# Langmuir constant from adsorbate and gas partition functions

An ideal gas at pressure $p$ and temperature $T$ is in equilibrium with $M$ equivalent, independent sites. Each site is empty or holds one intact molecule. The occupied fraction is

$$\theta=\frac{Kp}{1+Kp},\qquad K=\frac{\Lambda^3}{kT}\,\frac{q_{\rm ads}}{q_{\rm int}}\,e^{E_0/kT}.$$

## Comments on the symbols

**Beside $\Lambda$.** For a molecule of mass $m$, $\Lambda=h/\sqrt{2\pi mkT}$, with $h$ the Planck constant and $k$ the Boltzmann constant. Since $\Lambda^3$ is a volume and $kT$ an energy, $\Lambda^3/kT$ is an inverse pressure. The other factors of $K$ are pure numbers, so $Kp$ needs no standard pressure.

**Beside $E_0$.** Energy zero is a gas molecule at rest in its internal ground level. The ground level of the adsorbed molecule lies at $-E_0$, so binding means $E_0>0$ and the Boltzmann factor of that level is $e^{+E_0/kT}$.

**Beside $q_{\rm int}$ and $q_{\rm ads}$.** Each sum starts from its own ground level. The gas sum $q_{\rm int}$ covers rotation, vibration and electronic states. The site sum $q_{\rm ads}$ covers every motion of the held molecule, including the three that replace free translation. Nuclear-spin multiplicity, taken as unchanged by adsorption, is left out of both.

Two abbreviations serve both derivations. An occupied site has the partition function

$$a=q_{\rm ads}\,e^{E_0/kT}.$$

A gas molecule in volume $V$ has

$$z=q_{\rm int}\,\frac{V}{h^3}\int e^{-P^2/2mkT}\,d^3P
=q_{\rm int}\,\frac{V(2\pi mkT)^{3/2}}{h^3}=\frac{V q_{\rm int}}{\Lambda^3},$$

where $P$ is the magnitude of the momentum.

## First derivation: open sites and a common activity

**Beside "the pressure fixes the chemical potential".** Let $\mu$ be the chemical potential and $\lambda=e^{\mu/kT}$ the activity. With Maxwell–Boltzmann counting, $j$ gas molecules contribute $z^j/j!$, so the grand partition function of the gas is

$$\Xi_{\rm g}=\sum_{j=0}^{\infty}\frac{(\lambda z)^j}{j!}=e^{\lambda z}.$$

For a homogeneous gas $pV=kT\ln\Xi_{\rm g}$. Hence $pV=kT\lambda z$, and

$$\lambda=\frac{pV}{kT\,z}=\frac{p\Lambda^3}{kT\,q_{\rm int}}.$$

**Beside "the site has two terms".** An empty site contributes 1. An occupied site contributes $\lambda a$. Independence turns the sum over all patterns of occupation into a product:

$$\Xi_{\rm s}=(1+\lambda a)^M.$$

**Beside "hence the isotherm".** The mean number of adsorbed molecules is $\lambda\,\partial\ln\Xi_{\rm s}/\partial\lambda$. Dividing by $M$ gives

$$\theta=\frac{\lambda a}{1+\lambda a}.$$

Exchange of molecules makes $\mu$ equal in gas and adsorbate, and both energies are counted from the same zero. The gas value of $\lambda$ may therefore be inserted:

$$\lambda a=p\,\frac{\Lambda^3}{kT}\,\frac{q_{\rm ads}}{q_{\rm int}}\,e^{E_0/kT}=Kp.$$

This is the stated result.

## Second derivation: a closed vessel, counted directly

**Beside the missing $1/n!$ for the adsorbate.** Put $N\ge M$ molecules in a closed vessel that contains the $M$ sites and a gas volume $V$. Label the molecules for the moment. There are $N!/[n!(N-n)!]$ ways to select the $n$ adsorbed ones and $M!/(M-n)!$ ways to place them on distinct sites. Division by $N!$ removes the labels and leaves

$$\frac{1}{N!}\,\frac{N!}{n!(N-n)!}\,\frac{M!}{(M-n)!}=\binom{M}{n}\frac{1}{(N-n)!}.$$

The factor $1/n!$ is thus contained in the binomial coefficient. The canonical partition function is

$$Z=\sum_{n=0}^{M}t_n,\qquad t_n=\binom{M}{n}a^n\,\frac{z^{N-n}}{(N-n)!}.$$

**Beside "take the largest term".** No largest term is needed. The ratio of neighbouring terms gives

$$(n+1)\,z\,t_{n+1}=a\,(M-n)(N-n)\,t_n .$$

Sum over $n$ from 0 to $M$; at $n=M$ the right side vanishes, and $t_{M+1}=0$. Division by $Z$ yields a relation between canonical means:

$$z\langle n\rangle=a\,\langle (M-n)(N-n)\rangle .$$

**Beside "the gas is a reservoir".** Since $N-M\le N-n\le N$ and $M-n\ge0$,

$$a(N-M)\langle M-n\rangle\le z\langle n\rangle\le aN\langle M-n\rangle .$$

With $\theta=\langle n\rangle/M$ this becomes

$$\frac{a(N-M)}{z}\le\frac{\theta}{1-\theta}\le\frac{aN}{z}.$$

**Beside "$p$ is the pressure of the remaining gas".** In $Z$ the volume enters through $z\propto V$. Therefore

$$p=kT\,\frac{\partial\ln Z}{\partial V}=\frac{kT\,\langle N-n\rangle}{V},$$

which lies between $kT(N-M)/V$ and $kTN/V$.

Now let $N$ and $V$ grow without bound at fixed $N/V$, $T$ and $M$. The bounds in each pair approach each other, so $p\to kTN/V$ and

$$\frac{\theta}{1-\theta}\to\frac{aN}{z}=a\,\frac{N}{V}\,\frac{\Lambda^3}{q_{\rm int}}
=\frac{p\Lambda^3}{kT}\,\frac{q_{\rm ads}}{q_{\rm int}}\,e^{E_0/kT}=Kp.$$

Solving for $\theta$ gives $\theta=Kp/(1+Kp)$ again.

## What each route assumes

**Both routes.** The gas is ideal, its translation is classical, and its molecules obey Maxwell–Boltzmann counting. Sites are equivalent, hold at most one molecule, and do not influence one another. Thus $a$ is the same for every site and every coverage. Any change of the solid's own partition function on adsorption is included in $q_{\rm ads}$ and $E_0$.

**First route.** Gas and sites follow the grand canonical distribution with common $T$ and $\mu$. The gas is homogeneous, which permits $pV=kT\ln\Xi_{\rm g}$. Independence enters when $\Xi_{\rm s}$ is written as a product. The number of sites may be 1.

**Second route.** The vessel as a whole follows the canonical distribution at fixed $N$. The reservoir is obtained by the limit $N/M\to\infty$ instead of being postulated. Independence enters through the factor $a^n$. The route uses neither a chemical potential nor Stirling's formula, and again $M$ may be 1.

## A model case, with the energy zero checked

**Beside "insert the numbers".** Take a model heteronuclear diatomic with atomic masses 12 and 16 amu on a model metal surface at 150 K. Its assumed binding energy is $E_0=$ 0.5 eV. The gas molecule is a rigid rotor with assumed rotational constant $B=$ 0.25 meV and a harmonic stretch of assumed quantum 250 meV. Electronic ground levels are taken as nondegenerate, and excited electronic levels are omitted.

The adsorbed molecule has one orientation per site and six harmonic modes. Their assumed quanta are 4 meV for each of two lateral modes, 35 meV for each of two tilting modes, 40 meV for the molecule–surface stretch, and the unchanged 250 meV for the internal stretch. With $\varepsilon_i$ the quantum of mode $i$ and $\varepsilon_{\rm s}$ that of the internal stretch,

$$q_{\rm ads}=\prod_{i=1}^{6}\frac{1}{1-e^{-\varepsilon_i/kT}},\qquad
q_{\rm int}=\frac{\sum_{J=0}^{\infty}(2J+1)e^{-BJ(J+1)/kT}}{1-e^{-\varepsilon_{\rm s}/kT}}.$$

| Quantity | Value in the model |
|---|---|
| $\Lambda$ | 26.9 pm |
| $\Lambda^3/kT$ | 9.44 × 10⁻¹² Pa$^{-1}$ |
| $q_{\rm int}$ | 52.0 |
| $q_{\rm ads}$ | 17.0 |
| $e^{E_0/kT}$ | 6.30 × 10¹⁶ |
| $K$ | 1.94 × 10⁵ Pa$^{-1}$ |
| $1/K$, the pressure at $\theta=1/2$ | 5.16 × 10⁻⁶ Pa |
| $\theta$ at $p=$ 10⁻⁵ Pa | 0.660 |

How strongly does the pressure needed to fill half the sites depend on temperature? The plot shows $\theta$ against $p$ at 140, 150 and 160 K, with the binding energy, rotational constant and vibrational quanta held at their model values. Each step up in temperature moves the crossing with $\theta=1/2$ to a higher pressure by more than one decade, while the curve keeps its shape on the logarithmic pressure axis.

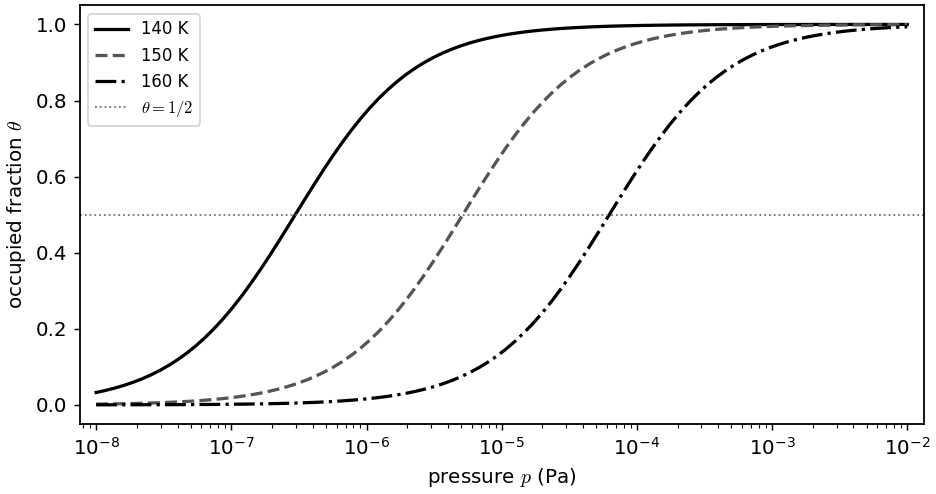

**Beside "binding energy".** Let $D$ be the energy difference between the potential minima of the free and the adsorbed molecule. Zero-point energies separate it from $E_0$:

$$E_0=D+\tfrac12\varepsilon_{\rm s}-\tfrac12\sum_{i=1}^{6}\varepsilon_i .$$

In the model $D=$ 0.559 eV. If $D$ replaces $E_0$, both vibrational sums must also start from the potential minima. Each mode then contributes $e^{-\varepsilon_i/2kT}/(1-e^{-\varepsilon_i/kT})$, and the added exponentials restore the same $K$. Replacing $E_0$ by $D$ while keeping sums that start from the ground levels multiplies $K$ by 96.0.